\section*{McMurchie--Davidson Hermite integrals for geminal operators}

\subsection*{Conventions and statement}

Lengths are measured in bohr, so exponents and integrals are pure numbers. A Hermite Gaussian with exponent $p>0$ and centre $\mathbf P$ is
\begin{equation}
\Lambda_{tuv}(\mathbf r;p,\mathbf P)=\partial_{P_x}^t\partial_{P_y}^u\partial_{P_z}^v\,e^{-p|\mathbf r-\mathbf P|^2}.
\end{equation}
The kernel $k$ is a function of the distance $r_{12}=|\mathbf r_1-\mathbf r_2|$ alone. We require that $k(s)$ be continuous for $s>0$, that $s^2|k(s)|$ be integrable at $s=0$, and that $|k(s)|$ be bounded by a power of $s$ at large $s$. The Hermite integrals are
\begin{equation}
[tuv|k|t'u'v']=\iint\Lambda_{tuv}(\mathbf r_1;p,\mathbf P)\,k(r_{12})\,\Lambda_{t'u'v'}(\mathbf r_2;q,\mathbf Q)\,\mathrm d^3r_1\,\mathrm d^3r_2 ,
\end{equation}
and we abbreviate
\begin{equation}
\rho=\frac{pq}{p+q},\qquad \mathbf D=\mathbf P-\mathbf Q=(X,Y,Z),\qquad T=\rho D^2,\qquad S=\frac{\pi^3}{(pq)^{3/2}}.
\end{equation}

\textbf{Theorem.} At fixed $p$ and $q$, the integral $[000|k|000]$ is a smooth function $G_0(T)$. Define
\begin{equation}\label{eq:def}
G_n=\Bigl(-\frac{\mathrm d}{\mathrm dT}\Bigr)^nG_0,\qquad R^n_{000}=(-2\rho)^nG_n,\qquad R^n_{tuv}=\partial_X^t\partial_Y^u\partial_Z^vR^n_{000}.
\end{equation}
Then
\begin{equation}\label{eq:herm}
[tuv|k|t'u'v']=(-1)^{t'+u'+v'}R^0_{t+t',u+u',v+v'},
\end{equation}
\begin{equation}\label{eq:rec}
R^n_{t+1,u,v}=t\,R^{n+1}_{t-1,u,v}+X\,R^{n+1}_{tuv},
\end{equation}
with corresponding recurrences in $u,Y$ and in $v,Z$. Terms with a negative index are zero. For the Gaussian geminal $k=e^{-gr_{12}^2}$ with $g>0$,
\begin{equation}\label{eq:gem}
R^n_{tuv}=(-2\sigma)^n(-\sqrt\sigma)^{t+u+v}H_t(\sqrt\sigma X)\,H_u(\sqrt\sigma Y)\,H_v(\sqrt\sigma Z)\,G_0,\qquad \sigma=\frac{\rho g}{\rho+g},
\end{equation}
where $H_t(x)=(-1)^te^{x^2}(\mathrm d/\mathrm dx)^te^{-x^2}$ is the Hermite polynomial.

Problems 1--3 prove the theorem. Problems 4 and 5 supply the kernels $1/r_{12}$ and $r_{12}$ and the passage to Cartesian Gaussians, and Problem 6 applies the results to a model of BeH$_2$.

\subsection*{Problem 1. Reduction to one scalar function}

Show that $[000|k|000]$ depends on the centres through $T$ alone and is smooth in $T$, including at $T=0$.

\textbf{Solution.} Completing the square gives the Gaussian product rule
\begin{equation}\label{eq:prod}
p|\mathbf r-\mathbf A|^2+q|\mathbf r-\mathbf B|^2=(p+q)\Bigl|\mathbf r-\frac{p\mathbf A+q\mathbf B}{p+q}\Bigr|^2+\rho|\mathbf A-\mathbf B|^2 .
\end{equation}
Put $\mathbf s=\mathbf r_1-\mathbf r_2$ and integrate over $\mathbf r_2$ at fixed $\mathbf s$, using \eqref{eq:prod} with $\mathbf A=\mathbf P-\mathbf s$ and $\mathbf B=\mathbf Q$:
\begin{equation}\label{eq:conv}
[000|k|000]=\Bigl(\frac{\pi}{p+q}\Bigr)^{3/2}\int k(s)\,e^{-\rho|\mathbf s-\mathbf D|^2}\,\mathrm d^3s .
\end{equation}
The average of $e^{2\rho\,\mathbf s\cdot\mathbf D}$ over the directions of $\mathbf s$ is $\sinh(2\rho sD)/(2\rho sD)$, and $\rho D=\sqrt{\rho T}$. Hence
\begin{equation}\label{eq:rad}
G_0(T)=4\pi\Bigl(\frac{\pi}{p+q}\Bigr)^{3/2}e^{-T}\int_0^\infty s^2k(s)\,e^{-\rho s^2}\,\frac{\sinh(2s\sqrt{\rho T})}{2s\sqrt{\rho T}}\,\mathrm ds .
\end{equation}
The last factor equals $\sum_{m\ge0}(4\rho s^2T)^m/(2m+1)!$. It is an entire function of $T$, bounded by $e^{2s\sqrt{\rho T_0}}$ for $|T|\le T_0$. By the conditions on $k$, the product of this bound with $s^2|k(s)|e^{-\rho s^2}$ is integrable. Therefore $G_0$ is entire, and every $G_n$ exists.

\subsection*{Problem 2. The recurrence}

Prove \eqref{eq:herm} and \eqref{eq:rec}, and express $R^0_{001}$ and $R^0_{002}$ through the $G_n$.

\textbf{Solution.} Derivatives with respect to the centres multiply the Gaussians by polynomials. The integrand thus keeps an integrable bound, and the derivatives may be taken outside the integral. They then act on $G_0$, a function of $\mathbf P-\mathbf Q$, for which $\partial_{P_x}=\partial_X$ and $\partial_{Q_x}=-\partial_X$. Each derivative on the second centre contributes a minus sign, which proves \eqref{eq:herm}.

Since $\partial_XT=2\rho X$ and $\mathrm dG_n/\mathrm dT=-G_{n+1}$,
\begin{equation}
\partial_XR^n_{000}=(-2\rho)^n(-2\rho X)\,G_{n+1}=X\,R^{n+1}_{000}.
\end{equation}
Apply $\partial_X^t\partial_Y^u\partial_Z^v$ to both sides. The Leibniz rule $\partial_X^t(Xf)=X\partial_X^tf+t\,\partial_X^{t-1}f$ gives \eqref{eq:rec}, and the other two directions follow in the same way.

Each step of the recurrence raises $n$ by one and lowers $t+u+v$ by at least one. All $R^0_{tuv}$ with $t+u+v\le L$ therefore follow from $G_0,\dots,G_L$, and the kernel enters through these starting values alone. In particular,
\begin{equation}\label{eq:low}
R^0_{001}=-2\rho Z\,G_1,\qquad R^0_{002}=R^1_{000}+Z^2R^2_{000}=-2\rho\,G_1+4\rho^2Z^2G_2 .
\end{equation}

\subsection*{Problem 3. The Gaussian geminal}

For $k=e^{-gr_{12}^2}$ show that
\begin{equation}\label{eq:Ggem}
G_n=S\,(1-\beta)^{3/2}\beta^ne^{-\beta T},\qquad \beta=\frac{g}{\rho+g},
\end{equation}
and prove the factorisation \eqref{eq:gem}.

\textbf{Solution.} The integrand of \eqref{eq:conv} is now a product of two Gaussians with exponents $g$ and $\rho$, centred at the origin and at $\mathbf D$. The product rule gives
\begin{equation}
G_0=\Bigl(\frac{\pi}{p+q}\Bigr)^{3/2}\Bigl(\frac{\pi}{\rho+g}\Bigr)^{3/2}e^{-\sigma D^2}.
\end{equation}
With $(p+q)\rho=pq$, $\rho/(\rho+g)=1-\beta$ and $\sigma=\rho\beta$, this is \eqref{eq:Ggem} for $n=0$. Each application of $-\mathrm d/\mathrm dT$ supplies a factor $\beta$. Consequently
\begin{equation}
R^n_{000}=(-2\sigma)^nS\,(1-\beta)^{3/2}\,e^{-\sigma X^2}e^{-\sigma Y^2}e^{-\sigma Z^2}.
\end{equation}
The derivatives in \eqref{eq:def} act on separate factors, and the definition of $H_t$ gives
\begin{equation}
\partial_X^te^{-\sigma X^2}=(-\sqrt\sigma)^tH_t(\sqrt\sigma X)\,e^{-\sigma X^2}.
\end{equation}
Multiplying the three directions proves \eqref{eq:gem}. Inserted into \eqref{eq:rec}, it reduces that recurrence to $H_{t+1}(x)=2xH_t(x)-2tH_{t-1}(x)$ with $x=\sqrt\sigma X$.

\subsection*{Problem 4. The Coulomb and linear kernels}

With the Boys function $F_n(T)=\int_0^1\xi^{2n}e^{-T\xi^2}\,\mathrm d\xi$ and $K=2S\sqrt{\rho/\pi}$, show that for $k=1/r_{12}$
\begin{equation}\label{eq:coul}
G_n=K\,F_n(T),
\end{equation}
and that for $k=r_{12}$
\begin{equation}\label{eq:lin}
G_0=\frac{K}{2\rho}\bigl[e^{-T}+(1+2T)F_0\bigr],\qquad G_n=\frac{K}{2\rho}\,(F_n-F_{n-1})\quad(n\ge1).
\end{equation}

\textbf{Solution.} Differentiation and integration by parts give
\begin{equation}\label{eq:boys}
\frac{\mathrm dF_n}{\mathrm dT}=-F_{n+1},\qquad 2TF_{n+1}=(2n+1)F_n-e^{-T}.
\end{equation}
Both kernels can be written as integrals over Gaussian geminals with $g=w^2$:
\begin{equation}
\frac1s=\frac{2}{\sqrt\pi}\int_0^\infty e^{-w^2s^2}\,\mathrm dw,\qquad s=\frac{1}{\sqrt\pi}\int_0^\infty\frac{1-e^{-w^2s^2}}{w^2}\,\mathrm dw .
\end{equation}
The second formula reduces to the first on integration by parts. The integrands are non-negative, so Tonelli's theorem allows the electron coordinates to be integrated first. The geminal gives \eqref{eq:Ggem}, and the constant term gives $S$. Substitute $\xi^2=\beta=w^2/(\rho+w^2)$, for which $\mathrm dw=\sqrt\rho\,(1-\xi^2)^{-3/2}\,\mathrm d\xi$.

For the Coulomb kernel the powers of $1-\xi^2$ cancel and leave $G_0=KF_0$. Equation \eqref{eq:coul} follows by differentiation. For the linear kernel,
\begin{equation}
G_0=\frac{K}{2\rho}\int_0^1\frac{1-(1-\xi^2)^{3/2}e^{-T\xi^2}}{\xi^2\sqrt{1-\xi^2}}\,\mathrm d\xi .
\end{equation}
Applying $-\mathrm d/\mathrm dT$ a number $n\ge1$ of times turns the integrand into $-\xi^{2n-2}(1-\xi^2)e^{-T\xi^2}$, which proves the second part of \eqref{eq:lin}. By \eqref{eq:boys}, the expression stated for $G_0$ has the derivative $K(F_0-F_1)/(2\rho)=-G_1$. At $T=0$ it equals $K/\rho$, as does \eqref{eq:rad} with $k=s$. The two functions therefore coincide.

\subsection*{Problem 5. Cartesian Gaussians}

Express a two-electron integral over four Cartesian Gaussians through the $R^0_{tuv}$.

\textbf{Solution.} Take two Gaussians with exponents $a,b$ and centres $\mathbf A,\mathbf B$, and set $p=a+b$ and $\mathbf P=(a\mathbf A+b\mathbf B)/p$. Let $\Lambda_t=\partial_{P_x}^te^{-p(x-P_x)^2}$. By the product rule, the $x$ factor of their product is a polynomial times $\Lambda_0$, so it has a finite expansion
\begin{equation}
(x-A_x)^i(x-B_x)^je^{-a(x-A_x)^2-b(x-B_x)^2}=\sum_{t=0}^{i+j}E^{ij}_t\Lambda_t,\qquad E^{00}_0=e^{-ab(A_x-B_x)^2/p}.
\end{equation}
Differentiating $\Lambda_1=2p(x-P_x)\Lambda_0$ a further $t$ times with respect to $P_x$ gives $(x-P_x)\Lambda_t=\Lambda_{t+1}/(2p)+t\Lambda_{t-1}$. Multiplication of the expansion by $x-A_x=(x-P_x)+(P_x-A_x)$ then yields
\begin{equation}\label{eq:E}
E^{i+1,j}_t=\frac{E^{ij}_{t-1}}{2p}+(P_x-A_x)E^{ij}_t+(t+1)E^{ij}_{t+1},
\end{equation}
where $E^{ij}_t=0$ outside $0\le t\le i+j$. Raising $j$ replaces $A_x$ by $B_x$.

Let $E_{tuv}$ be the product of the three directional coefficients for electron 1, and $E'_{t'u'v'}$ that for electron 2. By \eqref{eq:herm} the integral over unnormalised functions is
\begin{equation}\label{eq:cart}
\sum_{tuv}\sum_{t'u'v'}(-1)^{t'+u'+v'}E_{tuv}\,E'_{t'u'v'}\,R^0_{t+t',u+u',v+v'} .
\end{equation}
The coefficients are independent of the kernel.

\subsection*{Problem 6. A model of BeH$_2$}

Assume a linear model with Be at the origin and the H atoms at $z=\pm d$, with an assumed distance $d=2.5$. Place one normalised $p_z$ Gaussian on Be and one normalised $s$ Gaussian on each H,
\begin{equation}
\varphi=2\sqrt a\Bigl(\frac{2a}{\pi}\Bigr)^{3/4}z\,e^{-ar^2},\qquad h_\pm=\Bigl(\frac{2b}{\pi}\Bigr)^{3/4}e^{-b|\mathbf r\mp d\,\mathbf e_z|^2},
\end{equation}
with assumed exponents $a=0.3$ and $b=0.5$. Evaluate the integral between the two bonds,
\begin{equation}
J=\iint\varphi(\mathbf r_1)h_+(\mathbf r_1)\,k(r_{12})\,\varphi(\mathbf r_2)h_-(\mathbf r_2)\,\mathrm d^3r_1\,\mathrm d^3r_2 ,
\end{equation}
for $k=r_{12}$, for $k=1/r_{12}$, and for a Gaussian geminal with assumed $g=1.5$. Find the geminal exponent at which $J$ changes sign.

\textbf{Solution.} The two products have $p=q=a+b$ and centres at $z=\pm\ell$, where $\ell=bd/p=1.562$. Thus $X=Y=0$, $Z=2\ell=3.125$, $\rho=p/2=0.400$ and $T=3.906$. The normalisation constants and the two factors $E^{00}_0$ combine to
\begin{equation}
C=4a\Bigl(\frac{4ab}{\pi^2}\Bigr)^{3/2}e^{-2abd^2/p}=0.001726.
\end{equation}
By \eqref{eq:E}, the remaining expansions are $\ell\Lambda_{000}+\Lambda_{001}/(2p)$ for electron 1 and $-\ell\Lambda_{000}+\Lambda_{001}/(2p)$ for electron 2. Equation \eqref{eq:cart} becomes
\begin{equation}\label{eq:J}
J=-C\Bigl[\ell^2R^0_{000}+\frac{\ell}{p}R^0_{001}+\frac{1}{4p^2}R^0_{002}\Bigr].
\end{equation}
The starting values require $S=60.56$, $K=43.22$, $\beta=0.7895$ and
\begin{equation}
F_0=0.4461,\qquad F_1=0.05452,\qquad F_2=0.01836.
\end{equation}
Equations \eqref{eq:lin}, \eqref{eq:coul} and \eqref{eq:Ggem}, followed by \eqref{eq:low} and \eqref{eq:J}, give these values for the model:

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $r_{12}$ & $1/r_{12}$ & $e^{-gr_{12}^2}$\\
\hline
$G_0=R^0_{000}$ & $213.5$ & $19.28$ & $0.2678$\\
$G_1$ & $-21.15$ & $2.356$ & $0.2114$\\
$G_2$ & $-1.953$ & $0.7936$ & $0.1669$\\
$R^0_{001}$ & $52.88$ & $-5.891$ & $-0.5286$\\
$R^0_{002}$ & $4.713$ & $3.075$ & $0.8741$\\
$J$ & $-1.081$ & $-0.06346$ & $6.403 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

To check $J$ without Hermite Gaussians, integrate over the midpoint of the two electrons at fixed $\mathbf s$. Its coordinate $\zeta=(z_1+z_2)/2$ has a Gaussian weight with mean zero and variance $1/(4p)$, and $z_1z_2=\zeta^2-s_z^2/4$. Hence
\begin{equation}\label{eq:direct}
J=\frac C4\Bigl(\frac{\pi}{2p}\Bigr)^{3/2}\int k(s)\Bigl(\frac1p-s_z^2\Bigr)e^{-\rho|\mathbf s-\mathbf D|^2}\,\mathrm d^3s .
\end{equation}
Quadrature with $k=s$ gives $-1.081$, in agreement with the table.

For the geminal, \eqref{eq:gem} gives $R^0_{001}=-2\sigma ZG_0$ and $R^0_{002}=(4\sigma^2Z^2-2\sigma)G_0$. With $\sigma=p\beta/2$ and $Z=2\ell$, equation \eqref{eq:J} reduces to
\begin{equation}
J=C\,G_0\Bigl[\frac{\beta}{4p}-\ell^2(1-\beta)^2\Bigr].
\end{equation}
As $g$ grows from zero to infinity, $\beta$ runs from 0 to 1 and the bracket rises monotonically from $-\ell^2$ to $1/(4p)$. It therefore has one zero, fixed by $g(g+p/2)=pb^2d^2$:
\begin{equation}
g_*=\sqrt{\frac{p^2}{16}+pb^2d^2}-\frac p4=0.936.
\end{equation}
The weight in \eqref{eq:direct} is positive for $|s_z|<p^{-1/2}$ and negative beyond. The assumed geminal has $g>g_*$, so the short separations prevail and its integral is positive. For the kernels $r_{12}$ and $1/r_{12}$ the long separations prevail, and both integrals of the model are negative.

The plot below shows $J/(CG_0)$ for the Gaussian geminal as a function of $g$, at fixed $a=0.3$, $b=0.5$ and $d=2.5$. The ratio rises monotonically from $-\ell^2=-2.44$ for a wide geminal to $1/(4p)=0.3125$ for a narrow one. Since $CG_0$ is positive, the single zero of the curve at $g_*=0.936$ is the point where $J$ changes sign.

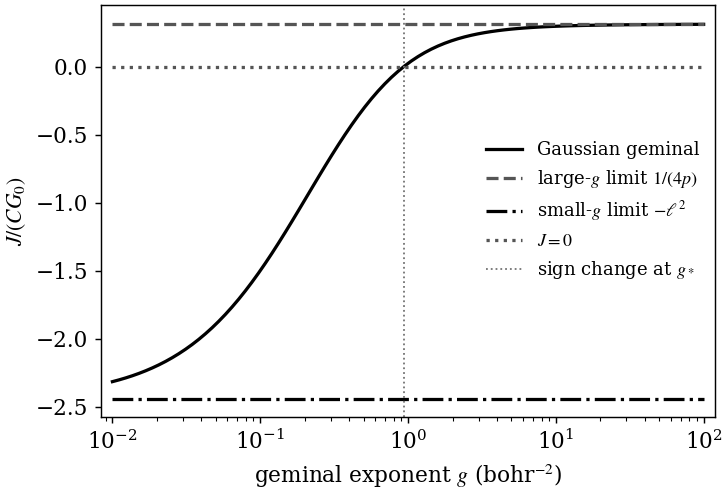

